## Heated width and conductivity from finger temperatures

A gate finger of a GaN transistor on SiC is modelled as a rectangle of width $2a$ across the finger and length $2b$ along it. The rectangle delivers a uniform flux $q$ into an isotropic half-space of constant conductivity $k$. The rest of the surface is adiabatic, the state is steady, and temperature rises are counted from the value far from the finger. The single number $k$ stands for the whole layered structure, so it is a parameter of the model and not the conductivity of GaN or of SiC.

### Centre temperature

A point source of power $P$ on the surface produces the rise $P/(2\pi k r)$: the radial flux $P/(2\pi r^2)$ through a hemisphere of area $2\pi r^2$ carries the power $P$. Superposition gives the rise at the centre of the rectangle,
$$
\Delta T=\frac{q}{2\pi k}\int_{-a}^{a}\!\int_{-b}^{b}\frac{dy\,dx}{\sqrt{x^2+y^2}} .
$$
The four quadrants contribute equally. The diagonal divides a quadrant into two right triangles with a corner at the centre. In polar coordinates the factor $r$ of the area element cancels $1/r$, and the triangle with its far side at $x=a$ contributes
$$
\int_0^{\arctan(b/a)}\frac{a\,d\varphi}{\cos\varphi}=a\,\operatorname{asinh}\frac ba .
$$
The other triangle follows by exchanging $a$ and $b$. Hence
$$
\Delta T=\frac{2q}{\pi k}\left[a\,\operatorname{asinh}\frac ba+b\,\operatorname{asinh}\frac ab\right].
$$
With $q=P/(4ab)$ and the aspect ratio $s=b/a$, the centre resistance $R=\Delta T/P$ is
$$
R=\frac{G(s)}{2\pi k b},\qquad G(s)=\operatorname{asinh}s+s\,\operatorname{asinh}\frac1s .
$$
For a square of side $L$, $s=1$ and $b=L/2$, so $R=2\operatorname{asinh}(1)/(\pi kL)$, which is 0.561 divided by $kL$.

### The problem

Three fingers share the same unknown width $2a$ and the same unknown $k$. Each is heated alone. The following values are made for this exercise, with the temperature rises rounded to one decimal.

| Finger | Length $2b$ (µm) | Power (W) | Centre rise (K) | $R$ (K/W) |
|---|---|---|---|---|
| 1 | 4 | 0.04 | 24.4 | 610 |
| 2 | 200 | 1 | 28.4 | 28.4 |
| 3 | 40 | 0.25 | 27.3 | 109 |

Each temperature rise has an independent relative standard uncertainty $u$ of 0.5 %, rounding included. Lengths and powers are taken as free of error. Find $2a$ and $k$ from fingers 1 and 2, derive their uncertainties, and test the model with finger 3.

### Eliminating the conductivity

Let $\lambda=b_2/b_1$, so that $s_2=\lambda s_1$. The product $bR$ contains $k$ as a common factor, which cancels in the ratio
$$
\rho=\frac{b_2R_2}{b_1R_1}=\frac{G(\lambda s_1)}{G(s_1)} .
$$
This is one equation for $s_1$. To see whether its solution is unique, differentiate $G$. The two terms $\pm1/\sqrt{1+s^2}$ cancel, leaving $G'(s)=\operatorname{asinh}(1/s)$. The logarithmic slope of $G$ is therefore
$$
e(s)=\frac{d\ln G}{d\ln s}=\frac{s\,\operatorname{asinh}(1/s)}{G(s)}=\frac{1}{1+D(s)},\qquad D(s)=\frac{\operatorname{asinh}s}{s\,\operatorname{asinh}(1/s)} .
$$
Differentiation of $\ln D$ gives
$$
\frac{d\ln D}{d\ln s}=\frac{1}{\sqrt{1+s^2}}\left[\frac{s}{\operatorname{asinh}s}+\frac{1}{\operatorname{asinh}(1/s)}\right]-1 .
$$
Since $\operatorname{asinh}x<x$ for $x>0$, the bracket exceeds $1+s$. Since $(1+s)^2>1+s^2$, the whole expression is positive. Thus $D$ increases and $e$ decreases with $s$. For $\lambda>1$,
$$
\frac{d\ln\rho}{d\ln s_1}=e(\lambda s_1)-e(s_1)<0 ,
$$
so there is at most one solution.

The limits of $G$ fix the admissible data. For $s\to\infty$, $G-\ln(2s)\to1$ and $\rho\to1$. For $s\to0$, $G/\{s[1+\ln(2/s)]\}\to1$ and $\rho\to\lambda$. A solution exists precisely when $1<\rho<\lambda$.

### Solution

The data give $\lambda=$ 50 and $\rho=$ 2.33, which satisfies this condition. The numerical root is $s_1=$ 3.46. The width and conductivity follow from
$$
2a=\frac{2b_1}{s_1},\qquad k=\frac{G(s_1)}{2\pi b_1R_1},
$$
with the results $2a=$ 1.16 µm and $k=$ 384 W/(m K).

### How errors carry through

Write $e_i=e(s_i)$ and let $\varepsilon_i=\delta\ln R_i$ be small relative errors. The logarithm of $R_i=G(b_i/a)/(2\pi k b_i)$ gives, to first order,
$$
\varepsilon_i=-e_i\,\delta\ln a-\delta\ln k,\qquad i=1,2 .
$$
Subtraction eliminates $\delta\ln k$, and back-substitution then supplies it:
$$
\delta\ln a=\frac{\varepsilon_2-\varepsilon_1}{e_1-e_2},\qquad
\delta\ln k=\frac{e_2\varepsilon_1-e_1\varepsilon_2}{e_1-e_2} .
$$
For independent errors of equal standard uncertainty $u$, the variances add:
$$
\frac{u_a}{a}=\frac{\sqrt2\,u}{e_1-e_2},\qquad
\frac{u_k}{k}=\frac{\sqrt{e_1^2+e_2^2}}{e_1-e_2}\,u .
$$
Here $e_1=$ 0.335 and $e_2=$ 0.146. The relative uncertainty is 3.7 % for the width and 0.97 % for the conductivity. In absolute terms these are 0.043 µm for $2a$ and 3.7 W/(m K) for $k$.

The same errors enter both parameters, so the inferred values are correlated. Their covariance in logarithms is $-u^2(e_1+e_2)/(e_1-e_2)^2$, and the correlation coefficient is
$$
-\frac{e_1+e_2}{\sqrt{2(e_1^2+e_2^2)}} ,
$$
which equals −0.93. An overestimated width thus tends to accompany an underestimated conductivity.

A relative calibration error common to both temperature rises behaves differently. Setting $\varepsilon_1=\varepsilon_2=\varepsilon$ gives $\delta\ln a=0$ and $\delta\ln k=-\varepsilon$: the width is unaffected, and the conductivity takes the whole error with opposite sign.

The formulas also guide the choice of lengths. With finger 2 fixed, shortening finger 1 lowers $s_1$ and raises $e_1$. This reduces $u_a/a$. It also reduces $u_k/k=u\sqrt{1+v^2}/(1-v)$, where $v=e_2/e_1$, because this expression increases with $v$ for $0<v<1$.

### Test with the third finger

The inferred parameters predict a centre rise of 27.2 K for finger 3, against the given 27.3 K. The error of the prediction follows by inserting $\delta\ln a$ and $\delta\ln k$ into $-e_3\,\delta\ln a-\delta\ln k$:
$$
\delta\ln R_3^{\rm pred}=w_1\varepsilon_1+w_2\varepsilon_2,\qquad
w_1=\frac{e_3-e_2}{e_1-e_2},\quad w_2=\frac{e_1-e_3}{e_1-e_2} .
$$
Because $b_1<b_3<b_2$ and $e$ decreases, both weights are positive, and their sum is 1. The prediction is therefore an interpolation, with relative uncertainty $u\sqrt{w_1^2+w_2^2}<u$, even though each parameter separately contains the amplifying factor $1/(e_1-e_2)$.

The third reading adds its own independent error. The logarithmic difference between reading and prediction has standard uncertainty
$$
u\sqrt{1+w_1^2+w_2^2} ,
$$
or 0.64 %. The observed difference is 0.53 %, which lies within one standard uncertainty. The three readings are consistent with one width and one conductivity at this level.

The curves for fingers 1 and 2 cross at the inferred width $2a=$ 1.16 µm. Each curve shows the conductivity $k$ that one finger's reading requires for an assumed width, with the length, power and temperature rise held at their values in the table. The curve for finger 3, which was not used to find the two parameters, passes slightly below the crossing.

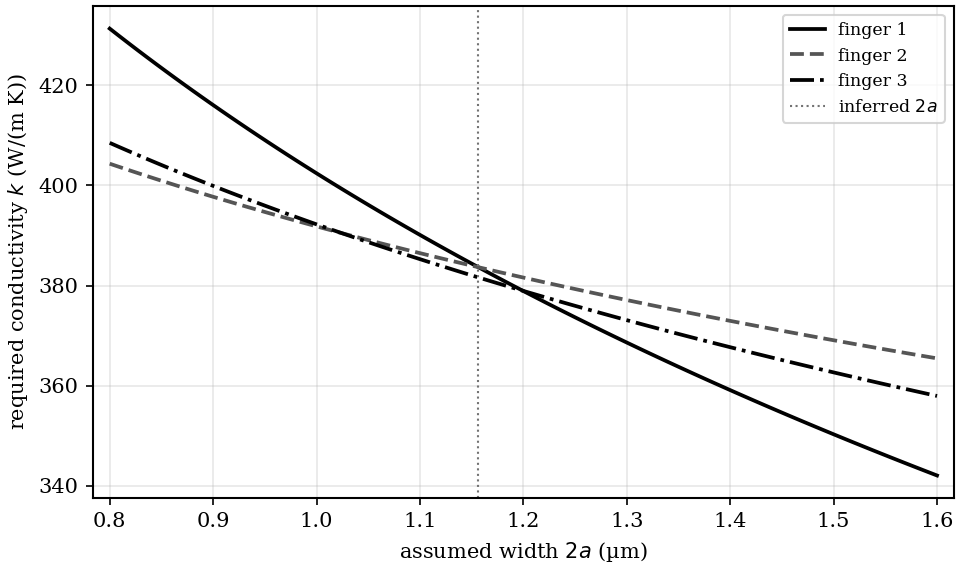

